Three sites from the left end of a model chain: site energies 0, 0 and 1 eV, hopping −1 eV. I've plotted the pivot $d_3$, the number whose inverse is the Green function of site 3 when everything to its right is cut off. The next step of the recursion divides by $d_3$, so I want to know where it vanishes once the energy becomes complex, $z=E+i\eta$.

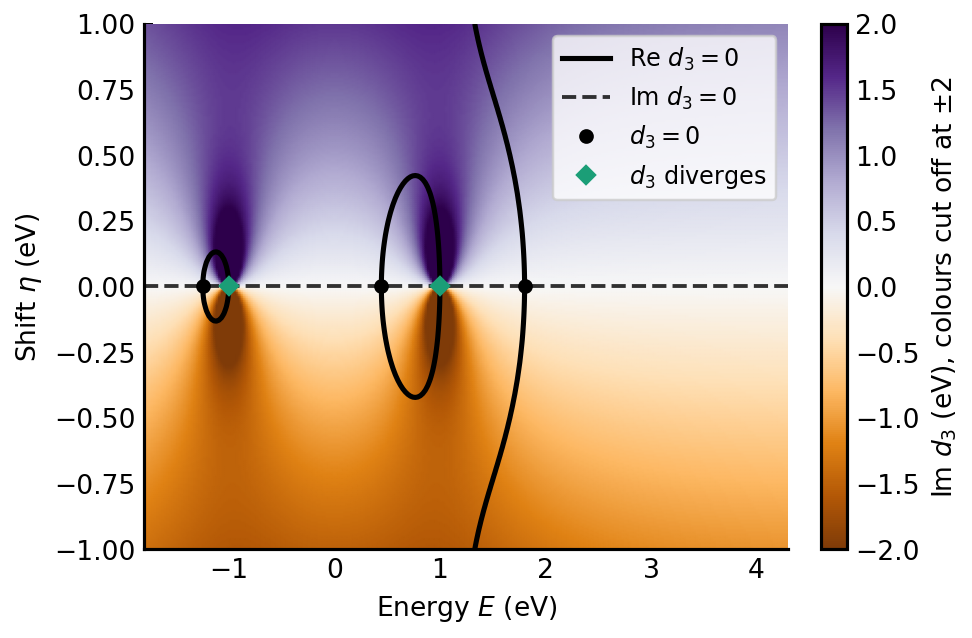

The solid curves wander well away from the dashed line, so the real part of $d_3$ vanishes at plenty of complex energies. Yet every black dot sits on the dashed line. The colours show why: there is no orange anywhere in the upper half. Something keeps the imaginary part positive there.

Is it just the $\eta$ I put in by hand? Then each horizontal row would have a single colour. Instead, dark plumes stand over the diamonds, so the neighbours must be contributing.

Sites 1 and 2 alone have two levels, at the diamonds, each with half its weight on site 2. Site 3 feels them through the hopping, so with energies in eV

$$d_3=z-1-\frac{1/2}{z-1}-\frac{1/2}{z+1}.$$

The imaginary part is then

$$\operatorname{Im}d_3=\eta\left[1+\frac{1/2}{|z-1|^2}+\frac{1/2}{|z+1|^2}\right].$$

Every term in the bracket is positive. The neighbours can only add to the shift, never cancel it.

Quick test at the top of the larger loop, which I read as $E\approx0.76$, $\eta\approx0.42$ eV:

- $|z-1|^2\approx0.24^2+0.42^2\approx0.234$, giving a term of 2.14
- $|z+1|^2\approx1.76^2+0.42^2\approx3.27$, giving a term of 0.15
- $\operatorname{Im}d_3\approx0.42\times(1+2.14+0.15)\approx1.4$ eV

The shift alone would give 0.42 eV, a pale lavender. Matching the colour at the loop's top against the bar settles it in favour of the neighbours. The real part is zero there, but the pivot is still more than three times as large as the shift.

So why are there zeros on the axis at all? At $\eta=0$ the same bracket is the slope of $d_3$ against $E$. Between the diamonds $d_3$ has to climb from $-\infty$ to $+\infty$, always rising, so it crosses zero exactly once. The same climb happens once on each outer side. That fixes the order of dots and diamonds along the dashed line.

The dots are the levels of the three-site piece, so their energies must add up to the sum of its site energies, 1 eV. I read off the three positions and added them: it works.

For the recursion, this means that any $\eta>0$ keeps $|d_3|\ge\eta$. The zeros are real energy levels, and a step off the real axis leaves them all behind.